The statement

A precursor gas that reacts with probability s at each wall impact is used up on its way down a blind cylindrical via of radius R and depth L. Under the premises below, the growth rate at the floor divided by the growth rate on the side wall at the mouth is

S = 1/cosh[(L/R)√(3s/4)].

Requiring S to be at least a chosen value S*, with 0 < S* < 1, limits the depth to

L/R ≤ √(4/(3s)) arccosh(1/S*).

1. On the symbols and the premises

The coordinate z runs along the axis from the mouth, z = 0, to the floor, z = L, and a prime means d/dz. R is the radius, so the aspect ratio, defined as depth over diameter, is A = L/(2R). The arrival flux Γ(z) is the number of precursor molecules that strike unit area of the side wall per unit time. The emitted flux J(z) is the number that leave it. The molecular mass is m, and k_B is Boltzmann's constant.

P1. Free flight (Knudsen transport). The mean free path in the gas is much longer than the via. Between wall impacts the molecules move on straight lines and do not react.

P2. First-order sticking. At each impact a precursor molecule is built into the film with probability s. This probability is the same on all surfaces and does not depend on the flux. For disilane the overall reaction is Si₂H₆ → 2 Si + 3 H₂, and the hydrogen is taken to leave without changing s.

P3. Diffuse re-emission. A molecule that does not stick leaves the point of impact at once, with no memory of its incoming direction. It follows the cosine law and has the thermal speeds of the wall temperature T. The gas above the wafer has the same temperature.

P4. Steady state in a fixed shape. The gas distribution does not change with time, and the film is thin compared with R. Equations (21) and (22) extend the argument to a thick film.

P5. Slow variation. The sticking probability is small, s ≪ 1, the via is deep, L ≫ R, and Γ changes little over one radius. The local transport law derived for an endless tube is applied over the whole range 0 ≤ z ≤ L.

P6. The two ends. The wall at the mouth receives the flux Γ₀ of the Maxwellian gas above the wafer. The floor receives the flux Γ(L) of the wall next to it. The molecules consumed by the floor are left out of the balance; equation (18) includes them.

2. On turning a pressure into a growth rate

In a Maxwellian gas of number density n the directions of motion are isotropic, so a fraction dΩ/(4π) of the molecules move within a solid angle dΩ. A molecule of speed v, moving at an angle θ to the normal of a surface, approaches that surface at the speed v cos θ. Over the hemisphere of approaching directions,

∫cos θ dΩ = 2π ∫cos θ sin θ dθ = π,

where θ runs from 0 to π/2. The arrival flux is therefore n v̄ π/(4π), with the Maxwell mean speed v̄ = √(8k_BT/(πm)). For an ideal gas at precursor pressure p = n k_B T,

Γ₀ = n v̄/4 = p/√(2πm k_B T).   (1)

The same hemisphere integral normalises the cosine law of P3: the probability of emission into dΩ is cos θ dΩ/π.

Let each molecule that sticks supply ν atoms, with ν = 2 for disilane, and let the film hold N atoms per unit volume. The surface then advances at the rate

g = ν s Γ/N.   (2)

By P2 the factor νs/N is the same at the floor and at the mouth, so the ratio of growth rates is a ratio of arrival fluxes:

S = Γ(L)/Γ(0).   (3)

The sticking probability has cancelled from this ratio as a prefactor. It acts on S through the depletion of Γ along the via.

3. On where a re-emitted molecule lands

Take two points on the wall of an endless tube, separated by the axial distance Ru and by the azimuthal angle ψ, with 0 ≤ ψ ≤ 2π. Projected on a cross-section, they are joined by a chord of length Rw, where

w = 2 sin(ψ/2).

Their distance ρ follows from Pythagoras' theorem: ρ² = R²(w² + u²).

The inward normal at the first point lies along a radius. The line to the second point has the component R(1 − cos ψ) = Rw²/2 along this normal. By symmetry the same holds at the second point, so the angles θ₁ and θ₂ between the line and the two normals obey

cos θ₁ = cos θ₂ = Rw²/(2ρ).

A wall element at the second point has the area R² dψ du. Seen from the first point it fills the solid angle dΩ = R² cos θ₂ dψ du/ρ². By P1 nothing interrupts the flight, and by P3 the probability of landing on the element is

cos θ₁ dΩ/π = R² cos θ₁ cos θ₂ dψ du/(πρ²) = w⁴ dψ du/[4π(w² + u²)²].

Integration over ψ gives the probability K(u) du that one flight moves the molecule along the axis by an amount between Ru and R(u + du):

K(u) = (1/(4π)) ∫ w⁴/(w² + u²)² dψ.   (4)

Here and below, integrals over ψ run from 0 to 2π. K is even in u, and it contains neither T nor m. The speed of a molecule decides when it lands and has no influence on where it lands.

4. On the number 8/3

The moments of K are found by integrating over u first. The substitution u = w tan χ, with χ from −π/2 to π/2, gives for the whole u axis

∫ w⁴/(w² + u²)² du = w ∫cos²χ dχ = πw/2,

∫ u² w⁴/(w² + u²)² du = w³ ∫sin²χ dχ = πw³/2.

With w = 2 sin(ψ/2), the integrals of sin, sin³ and sin⁴ from 0 to π give

∫w dψ = 8,   ∫w³ dψ = 64/3,   ∫w⁴ dψ = 12π.

Inserting the first two into the moments of (4) yields

∫K du = (1/8) ∫w dψ = 1,   ∫u²K du = (1/8) ∫w³ dψ = 8/3.   (5)

The first result says that each emitted molecule lands somewhere on the endless wall. The second says that one flight has the mean square axial length (8/3)R². The mean axial displacement is zero because K is even.

5. On replacing the flights by a second derivative

What arrives at z was emitted elsewhere on the wall. Rings of equal width have equal area, and K is even, so in the steady state

Γ(z) = ∫K(u) J(z + Ru) du,   with J = (1 − s)Γ.   (6)

Expand J(z + Ru) as J + RuJ′ + (1/2)R²u²J″. The term linear in u integrates to zero, and (5) gives the other two:

Γ = J + (4/3)R²J″.   (7)

Further terms of the Taylor series cannot supply an error estimate for this step. At large |u| the integrand of (4) approaches w⁴/u⁴, so K approaches 3/u⁴ and its fourth moment diverges.

The error can be bounded by applying (6) to a ripple in J proportional to cos(qz/R), with q > 0. The integral multiplies this ripple by H(q) = ∫K(u) cos(qu) du. Write the cosine as the real part of exp(iqu) and close the contour in the upper half of the complex u plane. The double pole at u = iw gives

∫ w⁴ cos(qu)/(w² + u²)² du = (πw/2)(1 + qw) exp(−qw),

and therefore

H(q) = (1/8) ∫ w(1 + qw) exp(−qw) dψ.

Now consider the function (1 + y)exp(−y) − 1 + y²/2 for y ≥ 0. It vanishes at y = 0, and its derivative y[1 − exp(−y)] lies between 0 and y². The function itself therefore lies between 0 and y³/3. Put y = qw, multiply by w/8 and integrate over ψ with the integrals of w, w³ and w⁴ found above:

0 ≤ H(q) − [1 − (4/3)q²] ≤ (π/2)q³.   (8)

The square bracket is the factor by which (7) multiplies the same ripple. Relative to the retained term (4/3)q², the error is at most (3π/8)q. It vanishes as the wavelength 2πR/q grows compared with R, which is the sense in which P5 asks for slow variation.

6. On the Knudsen diffusion coefficient

Let Q(z) be the net number of molecules that cross the section at z per unit time, counted positive toward the floor. A molecule emitted at a distance Rξ from this plane crosses it if it flies toward the plane with an axial reach Ru greater than Rξ. The emitting ring of width R dξ has the area 2πR² dξ. Subtracting the crossings from below from those from above gives

Q(z) = 2πR² ∫du K(u) ∫dξ [J(z − Rξ) − J(z + Rξ)],

where u runs from 0 to ∞ and ξ from 0 to u.

For slow variation the square bracket is −2RξJ′, and its integral over ξ is −Ru²J′. The integral of u²K over positive u is half of the second moment in (5), that is 4/3. Hence

Q = −(8π/3)R³J′.   (9)

For s ≪ 1 we may put J ≈ Γ and define a local density n(z) by Γ = n v̄/4, as in (1). Equation (9) then takes the form of Fick's law:

Q = −πR² D n′,   with D = (2/3)R v̄.   (10)

This D is the Knudsen diffusion coefficient of the tube. The length in it is the radius because, by P1, each flight ends on the wall.

7. On the factor 3s/4

The slice of the via between z and z + dz has the wall area 2πR dz and consumes 2πR sΓ dz molecules per unit time. In the steady state this loss equals the inflow minus the outflow, so

Q′ = −2πR sΓ.

Insert (9) with J = (1 − s)Γ:

(8π/3)R³(1 − s)Γ″ = 2πR sΓ.

Division by the coefficient on the left gives

Γ″ = Γ/ℓ²,   with ℓ² = 4R²(1 − s)/(3s).   (11)

The same equation follows from putting J = (1 − s)Γ into (7). Transport scales as R³ and consumption as R, so the decay length ℓ is proportional to R.

From here on we use s ≪ 1 to replace 1 − s by 1, which lengthens ℓ by the factor 1/√(1 − s). Then

ℓ = R/κ,   with κ = √(3s/4).   (12)

The solutions of (11) vary over the length ℓ. Small s makes ℓ much longer than R, in agreement with the slow variation required in P5.

The square root has a direct derivation from the flights. After its first impact, a molecule in an endless tube makes j further flights before it sticks with the probability s(1 − s)^j. The mean of j over this geometric distribution is (1 − s)/s. By P3 the flights are independent, and each has zero mean, so their mean squares add. The mean square distance between the first impact and the place of sticking is thus

(8/3)R² × (1 − s)/s,

which equals 2ℓ² with the ℓ of (11). A molecule survives about 1/s impacts, and a random walk of that many steps covers a distance proportional to R/√s.

8. On the hyperbolic cosine

The general solution of (11), written in the distance L − z from the floor, is

Γ(z) = a cosh[(L − z)/ℓ] + b sinh[(L − z)/ℓ].

By P6 no molecules are lost to the floor, so Q(L) = 0. By (9) this means Γ′(L) = 0, and hence b = 0. The condition Γ(0) = Γ₀ fixes a, and the profile is

Γ(z) = Γ₀ cosh[(L − z)/ℓ]/cosh φ,   with φ = L/ℓ = (L/R)√(3s/4).   (13)

Setting Q(L) = 0 removes the floor from the balance of molecules without setting its growth rate to zero. The floor is still struck by the flux Γ(L), and (2) assigns it the corresponding rate. Putting z = L in (13) and using (3) gives the first result:

S = 1/cosh φ = 1/cosh[(L/R)√(3s/4)].   (14)

The square of φ is a ratio of two times. Diffusion over the depth takes a time of order L²/D. A slice holds πR²n dz molecules and loses 2πR s(n v̄/4) dz of them per unit time, so the reaction time is 2R/(s v̄). With D from (10), the first time divided by the second is 3sL²/(4R²) = φ².

The mean speed cancels in this ratio, and the pressure cancels in (3). At a given s, therefore, S does not depend on pressure, temperature or molecular mass. Two vias with the same L/R and the same s have the same S, whatever their size, as long as both satisfy the premises.

9. On turning the ratio into a limit

The requirement S ≥ S* is equivalent to cosh φ ≤ 1/S*. The hyperbolic cosine increases for φ ≥ 0, so its inverse preserves the inequality and φ ≤ arccosh(1/S*). Dividing by κ gives the second result:

L/R ≤ √(4/(3s)) arccosh(1/S*).   (15)

In terms of depth over diameter, the limit is half as large:

A ≤ arccosh(1/S*)/√(3s).   (16)

For a via of given shape, the same inequality bounds the sticking probability:

s ≤ (4/3)(R/L)² [arccosh(1/S*)]².   (17)

Doubling the admissible aspect ratio thus requires a sticking probability four times smaller.

To see the dependence on the requirement, solve cosh φ = 1/S* as a quadratic equation in exp φ. The root with φ ≥ 0 is

arccosh(1/S*) = ln[(1 + √(1 − (S*)²))/S*].

As S* approaches 0, this approaches ln(2/S*), so relaxing a loose requirement gains depth logarithmically. At the other end, 1/cosh φ = 1 − φ²/2 to second order in φ, and so

1 − S ≈ (3/8)s(L/R)²   for φ ≪ 1.

For S* near 1 the admissible depth is therefore about ℓ√(2(1 − S*)), provided this length is still much larger than R, as P5 requires.

10. On the floor consumption that was left out

A reacting floor of area πR² consumes πR² sΓ(L) molecules per unit time, and the flow Q(L) must supply them. With (9) and 1 − s replaced by 1, the floor condition becomes

−Γ′(L) = (3s/(8R))Γ(L) = (κ/2)Γ(L)/ℓ.

In the general solution of comment 8, Γ(L) = a and −Γ′(L) = b/ℓ. Hence b = βa with β = κ/2, and the ratio of rates with a reacting floor is

S_f = 1/(cosh φ + β sinh φ).   (18)

Comparison with (14) gives

S/S_f = 1 + β tanh φ.

Leaving out the floor therefore overestimates the ratio, by a relative amount smaller than β = √(3s)/4.

The addition theorem for the hyperbolic cosine turns the denominator of (18) into √(1 − β²) cosh(φ + artanh β). The requirement S_f ≥ S* then reads

L/R ≤ (1/κ) [arccosh(1/(S*√(1 − β²))) − artanh β].   (19)

Let s tend to zero at fixed S*. The arccosh term differs from that of (15) by an amount of order β², which still vanishes after division by κ. The term (artanh β)/κ tends to 1/2. In this limit the reacting floor lowers the admissible L/R by 1/2. It acts as an extra length R/2 of side wall, and such a length has the area πR² of the floor.

11. On the condition at the mouth

Equation (11) is linear and homogeneous, and so is either floor condition. A different value of Γ(0) would multiply the whole profile by a constant and leave (14) and (18) unchanged. The premise Γ(0) = Γ₀ serves to fix the absolute growth rates.

Its consistency can be checked from the number of molecules that the via keeps. The reservoir sends πR²Γ₀ molecules per unit time into the opening. By (9) and (13), the net inflow is Q(0) = (8π/3)R²Γ₀ κ tanh φ. Integrating the wall loss 2πR sΓ over the depth gives the same value, because s = (4/3)κ². The fraction of the entering molecules that stay in the via is

f = (8/3)κ tanh φ < (8/3)κ.   (20)

The outgoing stream falls short of the incoming one by this fraction. As s tends to zero, f vanishes at any depth, and the two streams at the mouth become equal, as they are in the equilibrium gas assumed in P6.

12. On what the limit says about a complete fill

Equation (14) holds for the initial shape, whereas a fill narrows the via. Let r(z) ≤ R be the open radius at some later time. Extend the premises as follows: the wall slope is small, the gas is in the steady state belonging to the momentary shape, and the depth is taken to stay L, since the film is at most R thick and R ≪ L. Then r replaces R both in the flow (9) and in the wall area, and the balance of comment 7 becomes

(r³Γ′)′ = κ² rΓ,   with Γ′(L) = 0.

Integrate from z to the floor, calling the integration variable ζ:

−r(z)³Γ′(z) = κ² ∫r(ζ)Γ(ζ) dζ,   ζ from z to L.   (21)

The right side is positive above the floor, so Γ decreases with depth at each moment. The film thickness is the time integral of (2), so it too decreases with depth. The open radius therefore increases with depth, and the mouth closes first.

It follows that r(ζ) ≥ r(z) under the integral in (21). Dividing by r(z)³ and using r(z) ≤ R gives

−Γ′(z) ≥ (κ/R)² ∫Γ(ζ) dζ,   ζ from z to L.

Insert the lower bound Γ(ζ) ≥ Γ(L) on the right and integrate up from the floor. With x = κ(L − z)/R, the result is Γ(z) ≥ Γ(L)(1 + x²/2!). Inserting this improved bound adds the quartic term of the series for cosh x, and each repetition adds the next term. At the mouth x = φ, so

Γ(L)/Γ(0) ≤ 1/cosh φ

throughout the fill. The initial ratio S is thus an upper bound on all later ratios.

Integrating over time, the side-wall film at floor level is at most S times as thick as the film at the mouth. The mouth closes when its film has the thickness R. At that moment the model leaves a void whose radius at floor level obeys

r_void ≥ (1 − S)R.   (22)

Hence (15) is a necessary condition for keeping this radius at or below (1 − S*)R. Since (22) is a lower bound, meeting (15) does not by itself guarantee so small a void.

13. A numerical illustration: silicon from disilane

Take a via of diameter 2 µm and depth 30 µm, so that R = 1 µm, L/R = 30 and A = 15. The gas above the wafer is disilane, of molecular mass 62.2 amu, at 900 K and 1 Pa. The required ratio is S* = 0.9.

The model has three assumed parameters: a sticking probability s = 0.001, a hard-sphere molecular diameter σ = 0.5 nm, and an atom density N = 5 × 10²² cm⁻³ for the polysilicon film. The numbers that follow are results of this model.

The hard-sphere mean free path in the gas above the wafer is k_BT/(√2 πσ²p) = 11.2 mm. This is 373 times the depth, as P1 requires. The mean speed is 553 m/s, and (10) gives D = 3.69 cm²/s.

By (1) the flux at the mouth is 1.11 × 10¹⁸ cm⁻² s⁻¹, and by (2) the film there grows at 0.445 nm/s. The diffusion time L²/D is 2.44 × 10⁻⁶ s, whereas growing a thickness R at the mouth takes 2240 s. The gas thus adjusts much faster than the shape changes, in agreement with the steady state of P4.

Equation (12) gives κ = 0.0274 and a decay length ℓ = 36.5 µm, much longer than the radius, as P5 requires. Then φ = 0.822, and (14) gives

S = 0.737.

The floor initially grows at 0.328 nm/s. By (20), the via keeps 4.9 percent of the molecules that enter it. With a reacting floor, (18) lowers the ratio to S_f = 0.730.

For the required S*, (15) gives

L/R ≤ 17.1,

which is an aspect ratio of at most 8.53, or a depth of at most 17.1 µm at this diameter. With a reacting floor, (19) gives L/R ≤ 16.6. The via exceeds both limits, and by (22) it closes over a void with a radius of at least 263 nm at floor level. By (17), reaching S* = 0.9 at the full depth of 30 µm requires a sticking probability of at most 3.23 × 10⁻⁴.

The ratio S falls with depth along a curve of one and the same shape, which each tenfold reduction of s shifts to values of L/R larger by the factor 3.16. The figure shows (14) on a logarithmic L/R axis for s = 0.01, 0.001 and 1 × 10⁻⁴, together with the reacting-floor result (18) for s = 0.001, which lies only slightly lower. The curves of (14) cross the line S* = 0.9 at the limit (15), and at the L/R = 30 of this via only the smallest of the three sticking probabilities meets the requirement.

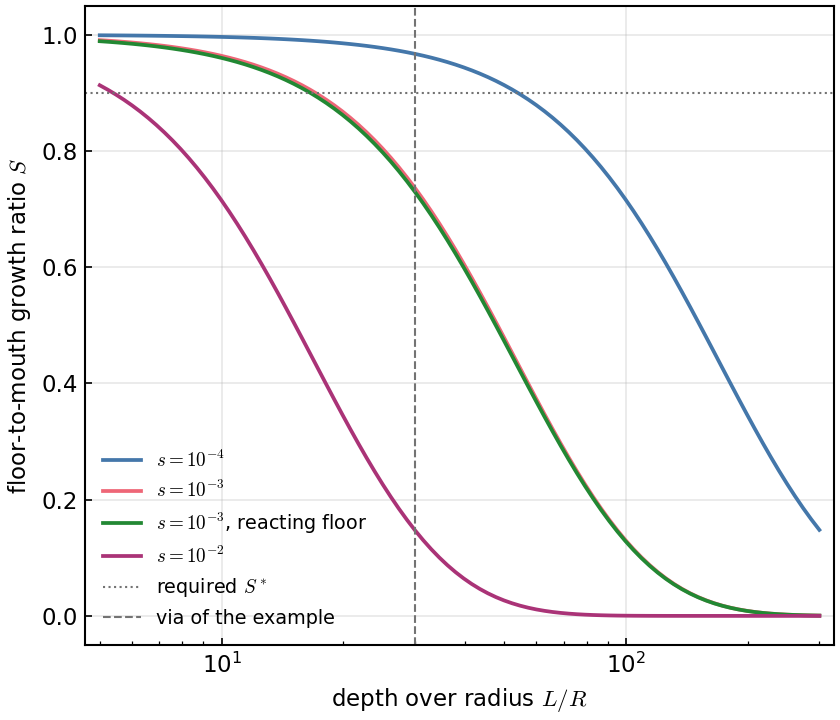

